ELECTRON BARRIER AND COMPOSITION KINK AT A PINNED GERMANIUM–TIN CONTACT

When a contact holds the Fermi level at a fixed height above the valence-band top, any energy that the band gap loses is also lost by the electron barrier. In Ge₁₋ₓSnₓ two conduction-band valleys compete to set that gap. The derivation below finds the composition at which they change places, the barrier on either side, and the size of the break in slope between them.

Each "Predict" marks a place to stop, cover the lines that follow and write down your own next step.

1. PREMISES AND CONVENTIONS

The tin fraction x is a pure number between 0 and 1. All barriers and gaps are energies, so a slope with respect to x is an energy too. The temperature is fixed, and all gap parameters belong to that temperature.

(a) The alloy is relaxed, uniform up to the contact, and cubic on average. Its L minima therefore share one energy.

(b) E_L(x) and E_Γ(x) are the energies of the L and Γ conduction minima, measured upward from the valence-band top E_V. The lowest conduction state lies at one of these two minima.

(c) Each energy follows a quadratic interpolation:

E_L(x) = (1 − x) E_L(0) + x E_L(1) − b_L x(1 − x)
E_Γ(x) = (1 − x) E_Γ(0) + x E_Γ(1) − b_Γ x(1 − x)

With this sign convention a positive bowing parameter b pulls the curve below the straight line between its endpoints.

(d) At x = 0 the L minimum is lower. At x = 1 the Γ minimum is lower. In symbols, E_Γ(0) > E_L(0) and E_Γ(1) < E_L(1).

(e) The contact is in equilibrium and pinned. At the interface the Fermi level E_F lies above E_V by the hole barrier φ_p, which is positive and does not depend on x.

(f) The electron barrier φ_Bn is the conduction-band edge at the interface minus E_F. Image-force lowering is left out of this definition.

The interpolation polynomials are used on the whole interval from 0 to 1 to locate the crossover. The barrier formula is used at compositions where the gap exceeds φ_p, so that the electron barrier is positive.

2. FROM GAP TO BARRIER

Predict: you know the height of E_F above the valence band. Which further energy do you need to find the distance from E_F up to the conduction band?

You need the gap. Let E_C be the conduction-band edge at the interface. Insert E_V between the two levels:

φ_Bn = E_C − E_F = (E_C − E_V) − (E_F − E_V).

The first bracket is the gap E_g(x). The second is φ_p by premise (e). By premise (b) the gap is the smaller of the two valley energies. Hence

φ_Bn(x) = min[E_L(x), E_Γ(x)] − φ_p.   (1)

The constant φ_p shifts the whole curve vertically and leaves its shape alone. The shape of the barrier curve is thus the shape of the gap curve, and the remaining work is to find where the minimum switches from one valley to the other.

3. ONE FUNCTION DECIDES WHICH VALLEY WINS

Predict: which single combination of E_L and E_Γ tells you, by its sign, which valley is lower?

Take the difference

D(x) = E_Γ(x) − E_L(x).

If D is positive, L is lower. If D is negative, Γ is lower. Define three energies:

a = E_Γ(0) − E_L(0)
m = E_L(1) − E_Γ(1)
B = b_Γ − b_L

Premise (d) makes a and m positive. The sign of B is left free. Subtracting the two interpolations of premise (c) gives

D(x) = (1 − x)a − xm − Bx(1 − x).

Expand the products and collect powers of x. The constant is a, the coefficient of x is −a − m − B, and the coefficient of x² is B. With the abbreviation

P = a + m + B

this reads

D(x) = a − Px + Bx².   (2)

The endpoint values are D(0) = a > 0 and D(1) = a − P + B = −m < 0. Since D is continuous, the intermediate value theorem gives at least one zero between 0 and 1. At a zero the two valleys have equal energy.

4. THE SLOPE AT A CROSSING, BEFORE THE CROSSING IS KNOWN

Predict: can the slope of D at a zero be found without first solving for the zero?

It can, up to a sign. Let r be any zero of D. Differentiating (2) gives D′(r) = 2Br − P. Square it:

D′(r)² = P² − 4BPr + 4B²r²
       = P² − 4B(Pr − Br²).

Because D(r) = 0, equation (2) says that Pr − Br² = a. Therefore

D′(r)² = P² − 4Ba.

Call the non-negative square root of the right-hand side J:

J = √(P² − 4Ba).   (3)

The slope at a zero is then either +J or −J. Before choosing the sign, check that J is real and nonzero. Group P as (m + B) + a:

P² − 4Ba = (m + B)² + 2a(m + B) + a² − 4aB
         = (m + B)² − 2a(m + B) + a² + 4am.

The second line uses 2a(m + B) − 4aB = −2a(m + B) + 4am. The first three terms form a perfect square, so

J² = (m + B − a)² + 4am.   (4)

Both a and m are positive, hence J² > 0. The slope of D cannot vanish at a zero, and D changes sign at each of its zeros.

Predict: could there be two crossings between pure germanium and pure tin?

A nonzero polynomial of degree at most two has at most two zeros. Suppose both lay between 0 and 1. D would start positive, turn negative at the first and turn positive again at the second, which contradicts D(1) = −m < 0. There is therefore one crossing in the interval. Call it x_c.

To the left of x_c the function D is positive, and to the right it is negative. A function that passes from positive to negative values cannot have a positive slope at its zero. Of the two candidates, the slope is

D′(x_c) = −J.   (5)

5. THE CROSSOVER COMPOSITION

Predict: the usual quadratic formula divides by B. How can you find x_c in a form that also covers B = 0?

Use the slope. Equation (5) reads 2Bx_c − P = −J, so

Bx_c = (P − J)/2.

Write the condition D(x_c) = 0 as

a = x_c(P − Bx_c).

Replace Bx_c inside the bracket:

a = x_c[P − (P − J)/2] = x_c(P + J)/2.

Since a and x_c are positive, P + J is positive, and the division is allowed:

x_c = 2a/(P + J).   (6)

No step divided by B. For equal bowings, B = 0, equation (4) gives J = a + m, because (m − a)² + 4am = (m + a)². Equation (6) then becomes x_c = a/(a + m), the crossing of two straight lines in the difference D.

6. THE BARRIER ON EACH SIDE

The sign of D now turns the minimum in (1) into two explicit branches:

for x ≤ x_c:  φ_Bn(x) = E_L(x) − φ_p
for x ≥ x_c:  φ_Bn(x) = E_Γ(x) − φ_p   (7)

Both lines include x_c because E_L(x_c) = E_Γ(x_c). Their limits there agree, so the barrier is continuous.

Predict: does continuity of the barrier make its slope continuous as well?

It does not. For a small positive step h, the left slope uses the L branch and the right slope uses the Γ branch:

left slope = limit of [φ_Bn(x_c) − φ_Bn(x_c − h)]/h = E_L′(x_c)
right slope = limit of [φ_Bn(x_c + h) − φ_Bn(x_c)]/h = E_Γ′(x_c)

The constant φ_p cancels in both quotients. Differentiating premise (c) gives the two values:

E_L′(x_c) = E_L(1) − E_L(0) − b_L(1 − 2x_c)
E_Γ′(x_c) = E_Γ(1) − E_Γ(0) − b_Γ(1 − 2x_c)

Their difference is the slope of D at the crossing. By (5),

right slope − left slope = E_Γ′(x_c) − E_L′(x_c) = −J.   (8)

The sign has a direct meaning: on passing x_c toward more tin, the slope of the barrier becomes more negative by J. The same root that fixes the crossover in (6) fixes the size of the kink.

A second route confirms the factor. The smaller of two numbers is half their sum minus half the magnitude of their difference, so

φ_Bn = ½(E_L + E_Γ) − ½|D| − φ_p.

The sum of the gaps is smooth. The magnitude |D| has slope −J just left of x_c and +J just right of it, a change of 2J. The factor −½ turns this into a change of −J, in agreement with (8).

7. CAN BOWING REMOVE THE KINK?

Predict: the endpoint energies are held fixed and B may take any real value. Is there a choice that makes the slope continuous?

Equation (4) settles it. The square (m + B − a)² is never negative, so

J ≥ 2√(am).   (9)

Equality holds at B = a − m. The right-hand side is positive, and no difference in bowing can remove the kink. Bowing changes its position and its size.

Now let the hole barrier depend on composition through a function φ_p(x) that is differentiable at x_c. Both one-sided slopes then acquire the same extra term, −φ_p′(x_c), and it cancels in their difference. The jump −J remains. Premise (e) is therefore needed for the barrier values and for the individual slopes, while the jump needs a hole barrier that is smooth at the crossover.

8. HOW FAR THE BARRIER FALLS BELOW THE L BRANCH

Suppose someone follows the L branch past x_c and overlooks the Γ valley. For x > x_c the estimate is too high by

Λ(x) = E_L(x) − E_Γ(x) = −D(x).

Predict: write Λ in terms of the distance from the crossing, u = x − x_c. Which two constants should appear?

Expand D about x_c. Its value there is zero, its first derivative is −J, and its second derivative is 2B. Since D is a polynomial of degree at most two, the Taylor series ends after the quadratic term:

D = −Ju + Bu².

Therefore

Λ(x) = J(x − x_c) − B(x − x_c)².   (10)

The kink strength J sets the initial growth of the difference, and the bowing difference B bends it.

9. HOW THE CROSSOVER RESPONDS TO THE GAP PARAMETERS

Predict: if the Γ minimum of the pure-germanium endpoint is raised, does the crossover need more tin or less?

Treat a, m and B as variable in the condition

(1 − x_c)a − x_c m − Bx_c(1 − x_c) = 0.

Small changes δa, δm and δB shift the crossing by δx_c. The derivative of the left-hand side with respect to x_c is −J, which is nonzero, so the implicit function theorem applies. To first order,

(1 − x_c)δa − x_c δm − x_c(1 − x_c)δB − J δx_c = 0.

Solve for the shift:

δx_c = [(1 − x_c)δa − x_c δm − x_c(1 − x_c)δB]/J.   (11)

Raising the Γ minimum at x = 0 increases a, and the crossover moves to more tin. A larger m or a larger B moves it to less tin. The factor 1/J shows that, for given x_c, a sharper kink makes the crossing less sensitive to a given energy change.

10. WHAT TEMPERATURE ADDS AT THE INTERFACE

The temperature T at which the gap parameters are taken also sets the occupation of states. In equilibrium, a one-electron state at energy φ above E_F is occupied with the Fermi–Dirac probability

f(φ) = 1/[exp(φ/kT) + 1],

where k is Boltzmann's constant. For x > x_c, a state at the Γ edge lies φ_Bn above E_F. A state at the L edge lies φ_Bn + Λ above E_F.

Predict: which of the two is more likely to be occupied, and what is the ratio?

The lower state is. Dividing the probabilities gives

f_Γ/f_L = {exp[(φ_Bn + Λ)/kT] + 1}/[exp(φ_Bn/kT) + 1].   (12)

This compares single states. It does not count how many states each valley offers.

11. NUMERICAL ILLUSTRATION: RELAXED Ge0.90Sn0.10 AT 100 K

The energies below are assumed parameters of a model alloy at 100 K. The results belong to this model.

Assumed L valley: E_L(0) = 0.73 eV, E_L(1) = 0.10 eV, b_L = 0.30 eV.
Assumed Γ valley: E_Γ(0) = 0.88 eV, E_Γ(1) = −0.40 eV, b_Γ = 2.30 eV.
Assumed hole barrier: φ_p = 0.10 eV.

The negative value of E_Γ(1) is a signed endpoint of the interpolation. The barrier formula is not applied there.

First form the differences:

a = 0.150 eV
m = 0.500 eV
B = 2 eV
P = a + m + B = 2.65 eV

Both a and m are positive, as premise (d) requires. Equation (3) gives

J = 2.413 eV,

which lies above the lower bound 2√(am) = 0.548 eV from (9). Equation (6) then gives the crossover

x_c = 0.0593.

Predict: which branch of (7) applies to the sample?

The sample has x = 0.10, which exceeds x_c, so the Γ branch applies. The valley energies are

E_L(x) = 0.640 eV
E_Γ(x) = 0.545 eV

The Γ minimum is indeed lower. Subtracting the hole barrier gives the electron barrier

φ_Bn = 0.545 eV − 0.10 eV = 0.445 eV.

The formula is applicable along the whole path from x = 0 to the sample. Both endpoint differences E(1) − E(0) are negative and both bowings are positive, so both valley energies fall with x below one half. The gap is smallest at the sample end of the path, where it still exceeds φ_p.

At the crossover the barrier is 0.576 eV. Its slopes, expressed as the local rate per percentage point of tin, are:

left of x_c: −8.94 meV
right of x_c: −33.1 meV
jump: −24.1 meV

By (11), the crossover moves at a rate of 0.390 per eV when a alone is increased.

The change of branch in (7) is plotted here against the tin fraction for the model alloy at 100 K, with φ_p held at 0.10 eV. The barrier follows the L branch up to x_c = 0.0593 and then falls more steeply along the Γ branch. The L branch continued past x_c lies above the barrier, and the gap between the two curves is Λ(x) from (10).

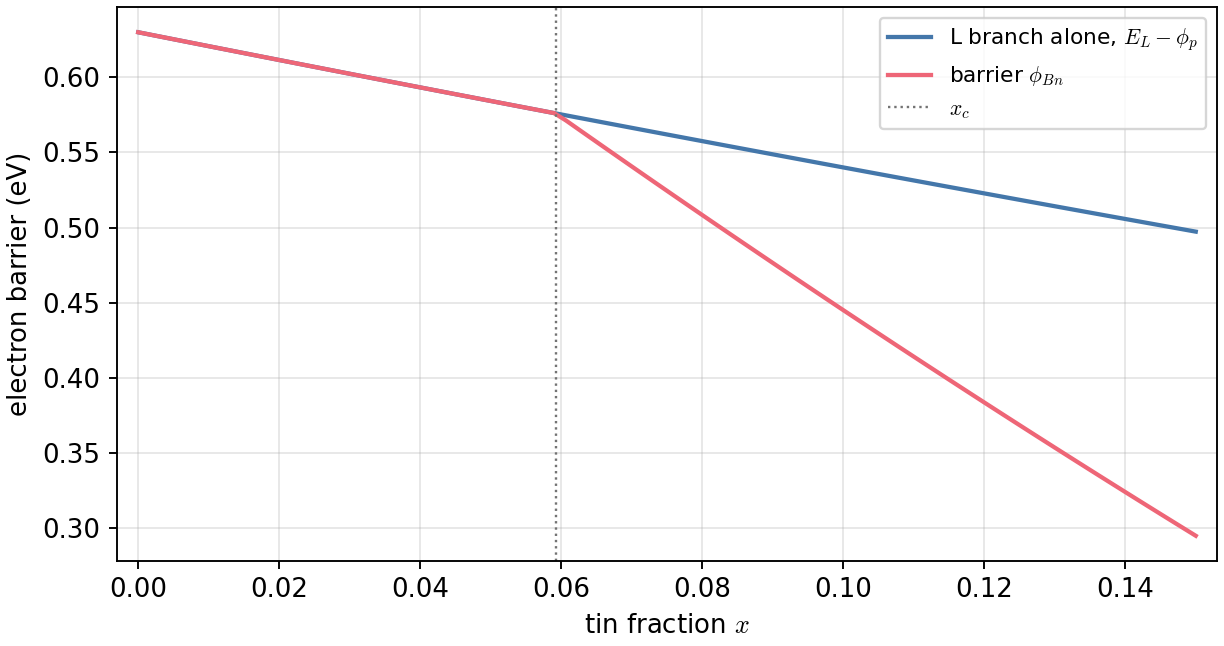

Following the L branch to the sample composition would have given a barrier of 0.540 eV. Equation (10) gives the excess directly: Λ = 95 meV. At 100 K the thermal energy kT is 8.62 meV, and (12) gives f_Γ/f_L = 6.1 × 10⁴. In this model, a state at the Γ edge at the interface is more likely to be occupied than one at the L edge by that factor, and the electron barrier of the pinned contact is 0.445 eV.